Dear colleague,

Rate coefficients for F + SF₅ → SF₆ at 400 K fix one combination of the dispersion coefficient and the probability that a captured pair reacts. A few long-range interaction energies then separate the two. I work this through on data made for the exercise, so the inferred values belong to the model below and are no claim about the real molecules.

## The data

Define the rate coefficient at bath pressure $p$ by $-d[\mathrm F]/dt=k(p)[\mathrm F][\mathrm{SF_5}]$. Suppose that your reactor returns these readings.

| $p$ (kPa) | $k$ (cm³ s⁻¹) |
|---|---|
| 10 | 7.31 × 10⁻¹² |
| 20 | 1.00 × 10⁻¹¹ |
| 50 | 1.42 × 10⁻¹¹ |
| 100 | 1.53 × 10⁻¹¹ |
| 200 | 1.71 × 10⁻¹¹ |
| 500 | 1.73 × 10⁻¹¹ |

Each reading has an independent relative error $\epsilon$ of 3 %. All six share a scale error of 5 %, which contains every uncertainty in calibrating the concentrations. The temperature is uncertain by 5 K, and I treat the pressures as free of error.

Suppose also that a calculation supplies the interaction energy $V$, measured from the separated partners, at three distances $r$ between the centres of mass.

| $r$ (Å) | $V$ (meV) |
|---|---|
| 6.0 | −0.884 |
| 7.0 | −0.329 |
| 8.0 | −0.151 |

These energies have independent errors of 4 % and a common scale error of 10 %. All errors are standard deviations, different sources are independent, and I propagate them to first order.

We want four parameters: the high-pressure coefficient $k_\infty$, the pressure $p_{1/2}$ at which $k$ reaches half of it, the dispersion coefficient $C_6$, and the reaction probability $P$.

## The model

**Motion.** The partners move classically in the central potential $V=-C_6/r^6$, with a Maxwell distribution of relative velocities at temperature $T$. With masses of 19.00 amu for F and 127.06 amu for SF₅, the reduced mass $\mu$ is 16.53 amu. To react, a pair must be captured, which means that its trajectory runs in to $r\to0$. The last section replaces this premise by a finite reaction radius.

**Electronic states.** I assume a fourfold lower level and a twofold upper level for the atom, separated by an assumed $\Delta$ of 50 meV with an assumed uncertainty of 10 %. I assume a twofold level for the radical. The levels are thermally populated, and a pair keeps its electronic state during the approach. One state of the pair, drawn from the lower level, is assumed to lead to the product. The fraction of collisions in that state is

$$f=\frac{1}{2\left(4+2e^{-\Delta/k_BT}\right)},\tag{1}$$

which comes to 0.112.

**Reaction.** A pair captured in that state forms an energised adduct with a probability whose average over the capture flux is $P$, so that $0\le P\le1$. Adducts are thus formed with a rate coefficient $k_\infty=Pfk_{\rm cap}$, where $k_{\rm cap}$ is the capture coefficient.

**Stabilisation.** The adduct falls apart with a single rate constant $k_d$ or is stabilised by the bath at the rate $\beta p$. In the steady state the stabilised fraction is $\beta p/(\beta p+k_d)$. With $p_{1/2}=k_d/\beta$ this gives

$$\frac1{k(p)}=\frac1{k_\infty}+\frac{p_{1/2}}{k_\infty}\,\frac1p.\tag{2}$$

## The capture limit

For collision energy $E$ and impact parameter $b$, conservation of energy and angular momentum gives

$$\tfrac12\mu\dot r^2=E-\frac{Eb^2}{r^2}+\frac{C_6}{r^6}=\frac{E}{r^2}\left[g(r)-b^2\right],\qquad g(r)=r^2+\frac{C_6}{Er^4}.$$

The incoming pair turns round where $g(r)=b^2$. It is therefore captured when $b^2$ lies below the minimum of $g$. Setting $g'=2r-4C_6/(Er^5)$ to zero locates the minimum at $r_*=(2C_6/E)^{1/6}$, where $g=\tfrac32r_*^2$. The capture cross-section is

$$\sigma(E)=\tfrac32\pi r_*^2=3\pi\left(\frac{C_6}{4E}\right)^{1/3}.\tag{3}$$

Its thermal average, written with $z=E/k_BT$, is

$$k_{\rm cap}=\left(\frac{8k_BT}{\pi\mu}\right)^{1/2}\int_0^\infty\sigma\,z\,e^{-z}\,dz=\left(\frac{8k_BT}{\pi\mu}\right)^{1/2}3\pi\left(\frac{C_6}{4k_BT}\right)^{1/3}\Gamma(5/3).$$

Since $3\Gamma(5/3)=2\Gamma(2/3)$, the powers of two collect to $2^{3/2}\cdot2\cdot2^{-2/3}=2^{11/6}$, and

$$k_{\rm cap}=K\,\mu^{-1/2}\,C_6^{1/3}\,(k_BT)^{1/6},\qquad K=2^{11/6}\pi^{1/2}\,\Gamma(2/3).\tag{4}$$

The number $K$ is 8.553. Because $P\le1$,

$$k_\infty=Pfk_{\rm cap}\le fk_{\rm cap}\le k_{\rm cap}.\tag{5}$$

So (4) is a ceiling for a reaction that requires capture by this potential, and $fk_{\rm cap}$ is the ceiling once the electronic premises are added. For a general central potential, $g=r^2(1-V/E)$. A potential that lies nowhere below $-C_6/r^6$ cannot raise $g$ at any distance, and it obeys the same ceiling.

## First step: the high-pressure limit

Equation (2) is a straight line $y=A+Bx$ in the variables $y=1/k$ and $x=1/p$, with $A=1/k_\infty$ and $B=p_{1/2}/k_\infty$. The error of $y_i$ is $\epsilon y_i$, so its weight is $w_i=k_i^2/\epsilon^2$. Define

$$S_n=\sum_iw_ix_i^n,\qquad U_n=\sum_iw_ix_i^ny_i,\qquad D=S_0S_2-S_1^2.$$

Minimising $\chi^2=\sum_iw_i(y_i-A-Bx_i)^2$ gives $S_0A+S_1B=U_0$ and $S_1A+S_2B=U_1$, whose solution is

$$A=\frac{S_2U_0-S_1U_1}{D},\qquad B=\frac{S_0U_1-S_1U_0}{D}.\tag{6}$$

An error in a weight multiplies a residual, which is itself of first order, so we may hold the weights fixed when propagating errors. Then

$$\delta A=\sum_i\frac{w_i(S_2-S_1x_i)}{D}\,\delta y_i,\qquad \delta B=\sum_i\frac{w_i(S_0x_i-S_1)}{D}\,\delta y_i.$$

The independent errors $\delta y_i$ have variances $1/w_i$. Squaring and averaging the first sum gives $(S_2^2S_0-2S_2S_1^2+S_1^2S_2)/D^2=S_2/D$. Treating the other products in the same way, we have

$$\operatorname{var}A=\frac{S_2}{D},\qquad\operatorname{var}B=\frac{S_0}{D},\qquad\operatorname{cov}(A,B)=-\frac{S_1}{D}.\tag{7}$$

For $k_\infty=1/A$ and $p_{1/2}=B/A$ it follows that

$$\operatorname{var}\ln k_\infty=\frac{S_2}{DA^2},\qquad\operatorname{var}\ln p_{1/2}=\frac1D\left(\frac{S_2}{A^2}+\frac{S_0}{B^2}+\frac{2S_1}{AB}\right).$$

Your readings give $k_\infty$ = 1.80 × 10⁻¹¹ cm³ s⁻¹, with an error from scatter of 1.9 %, and $p_{1/2}$ = 14.9 kPa, with an error of 6.0 %. The minimum of $\chi^2$ is 3.0 for four degrees of freedom.

The scale error acts differently. Multiplying every $k_i$ by one factor divides both $A$ and $B$ by that factor. It leaves $p_{1/2}$ and $\chi^2$ unchanged and passes in full into $k_\infty$, so the quality of the fit cannot reveal it. Added in quadrature, it brings the error of $k_\infty$ to 5.4 %.

## Second step: what the rates say about dispersion

In (4) and (5), the unknowns $P$ and $C_6$ occur as the product $PC_6^{1/3}$. Solving for its cube defines an apparent dispersion coefficient,

$$C_{\rm app}\equiv P^3C_6=\left(\frac{k_\infty}{fK}\right)^3\frac{\mu^{3/2}}{(k_BT)^{1/2}}.\tag{8}$$

The fit gives $C_{\rm app}$ = 2.54 eV Å⁶. Since $P\le1$, the ceiling on the rate has become a floor on the dispersion coefficient: $C_6\ge C_{\rm app}$.

Every pair of values with the same $P^3C_6$ reproduces your readings equally well. If $P$ is independent of temperature, the same product appears at every temperature, and heating or cooling the reactor will not separate its factors.

## Third step: separating the two unknowns

Each calculated energy gives an estimate $c_j=-V_jr_j^6$ of $C_6$. The three estimates are 41.2, 38.7 and 39.6 eV Å⁶. Their logarithms have equal errors, so least squares in $\ln C_6$ selects the geometric mean,

$$C_6=(c_1c_2c_3)^{1/3}.$$

This is 39.8 eV Å⁶, with $\chi^2$ = 1.3 for two degrees of freedom. Averaging divides the independent error by $\sqrt3$ and leaves the common one unchanged. Together they make an error of 10.3 %.

With this $C_6$, equation (4) gives $k_{\rm cap}$ = 4.03 × 10⁻¹⁰ cm³ s⁻¹, and the ceiling $fk_{\rm cap}$ is 4.50 × 10⁻¹¹ cm³ s⁻¹. The fitted $k_\infty$ lies below it, and

$$P=\frac{k_\infty}{fk_{\rm cap}}=\left(\frac{C_{\rm app}}{C_6}\right)^{1/3}\tag{9}$$

comes to 0.399. Had we set $P=1$ and read $C_6$ from the rates, we would have underestimated it by a factor of 15.7.

## How the errors carry through

Temperature enters (8) both explicitly and through $f$. Differentiating (1) gives

$$\delta\ln f=\theta\,(\delta\ln\Delta-\delta\ln T),\qquad\theta=\frac{\Delta/k_BT}{1+2e^{\Delta/k_BT}}.$$

With the masses held fixed, the logarithmic differentials of (8) and (9) are

$$\delta\ln C_{\rm app}=3\left[\delta\ln k_\infty-\left(\tfrac16-\theta\right)\delta\ln T-\theta\,\delta\ln\Delta\right],\tag{10}$$

$$\delta\ln P=\delta\ln k_\infty-\left(\tfrac16-\theta\right)\delta\ln T-\theta\,\delta\ln\Delta-\tfrac13\,\delta\ln C_6.\tag{11}$$

The cube root in the capture law thus triples a rate error on its way to $C_{\rm app}$, and it divides an error of $C_6$ by three on its way to $P$.

Here $\theta$ is 0.152, which leaves 0.014 for $\tfrac16-\theta$. Warming speeds up capture, but it also moves atoms into the unreactive upper level, and for the assumed splitting the two effects cancel to better than a tenth of the first.

The independent contributions to (10) and (11) add in quadrature.

| Source | Error of $\ln C_{\rm app}$ (%) | Error of $\ln P$ (%) |
|---|---|---|
| Scatter of the rates | 5.8 | 1.9 |
| Scale of the rates | 15.0 | 5.0 |
| Temperature | 0.054 | 0.018 |
| Level splitting | 4.6 | 1.5 |
| Calculated energies | none | 3.4 |
| Total | 16.7 | 6.5 |

One standard deviation in the logarithm puts $C_{\rm app}$ between 2.1 and 3.0 eV Å⁶. For the reaction probability we obtain $P$ = 0.399 ± 0.026.

Your concentration scale is the largest source, with 59 % of the variance of $\ln P$. Removing all scatter by repeated readings would lower the error of $P$ to 6.2 %. Halving the scale error would do more, lowering it to 4.9 %.

These errors are conditional on the model. The data fix the product $Pf$, so a different count of reactive states changes $P$ in inverse proportion to $f$. The extrapolation to $k_\infty$ rests on (2), but a lower bound survives without it: a stabilised fraction cannot exceed one, so $k(p)\le k_\infty$ whatever the shape of the pressure dependence. Your highest-pressure reading then gives $P\ge$ 0.38, up to the errors of that reading and of the ceiling.

## A finite reaction radius

Suppose now that a pair can react as soon as it reaches a radius $r_c$, with the potential unchanged outside. The largest reactive $b^2$ is then the minimum of $g$ over $r\ge r_c$.

For energies below $E_c=2C_6/r_c^6$ we have $r_*>r_c$, and (3) stands. Above $E_c$ the minimum lies at $r_c$, and the cross-section is $\pi r_c^2(1+E_c/2E)$. In the same variables, (3) reads $\tfrac32\pi r_c^2(E_c/E)^{1/3}$. Averaging the difference, with $z_c=E_c/k_BT$, replaces $k_{\rm cap}$ by $k_{\rm cap}(1+\eta)$, where

$$\eta=\frac{1}{\Gamma(2/3)\,z_c^{1/3}}\int_{z_c}^\infty\left(z+\tfrac12z_c-\tfrac32z_c^{1/3}z^{2/3}\right)e^{-z}\,dz.\tag{12}$$

The bracket is non-negative, because restricting the range of $r$ cannot lower the minimum of $g$. It is at most $z-z_c$, because $z^{2/3}\ge z_c^{2/3}$ throughout the integral. Hence

$$0\le\eta\le\frac{e^{-z_c}}{\Gamma(2/3)\,z_c^{1/3}}.\tag{13}$$

Take an assumed $r_c$ of 2.5 Å. With the $C_6$ inferred from the energies, $z_c$ is 9.47 and $\eta$ is at most 2.7 × 10⁻⁵. The resulting change in $P$ is less than a thousandth of its standard error.

The floor drawn from the rates alone is more sensitive. At $C_6=C_{\rm app}$, $z_c$ is 0.60 and (12) gives $\eta$ = 0.11, which exceeds the relative error of $k_\infty$. Since $g$ grows with $C_6$ at every distance, so does $k_{\rm cap}(1+\eta)$, and the new floor is the root of $fk_{\rm cap}(1+\eta)=k_\infty$. For the fitted $k_\infty$ it lies at 1.3 eV Å⁶, against 2.5 eV Å⁶ for $r_c\to0$. If you quote a floor on $C_6$ from your rates, give the reaction radius with it. The value $P$ = 0.40, which uses both sets of data, holds for any radius up to the assumed one, because the bound (13) falls as $r_c$ shrinks.

Which pairs of $C_6$ and $P$ reproduce your fitted $k_\infty$ at 400 K? The plot shows them for $r_c\to0$ and for $r_c$ = 2.5 Å, and the two curves cross the limit $P=1$ at different floors, 2.5 and 1.3 eV Å⁶ respectively. They merge as $C_6$ grows, so the 39.8 eV Å⁶ inferred from the energies picks out $P$ = 0.40 on either curve.

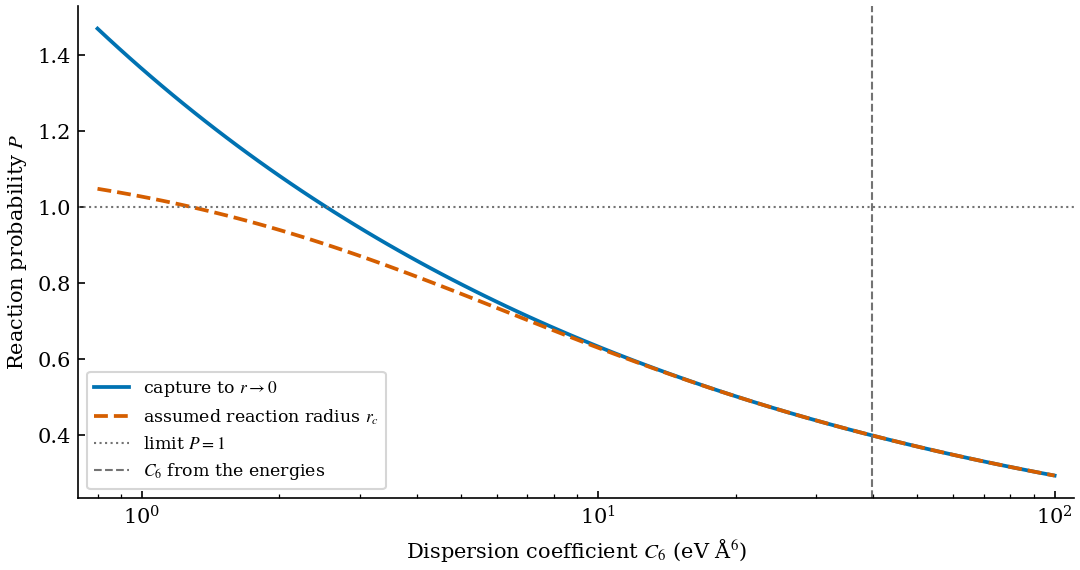

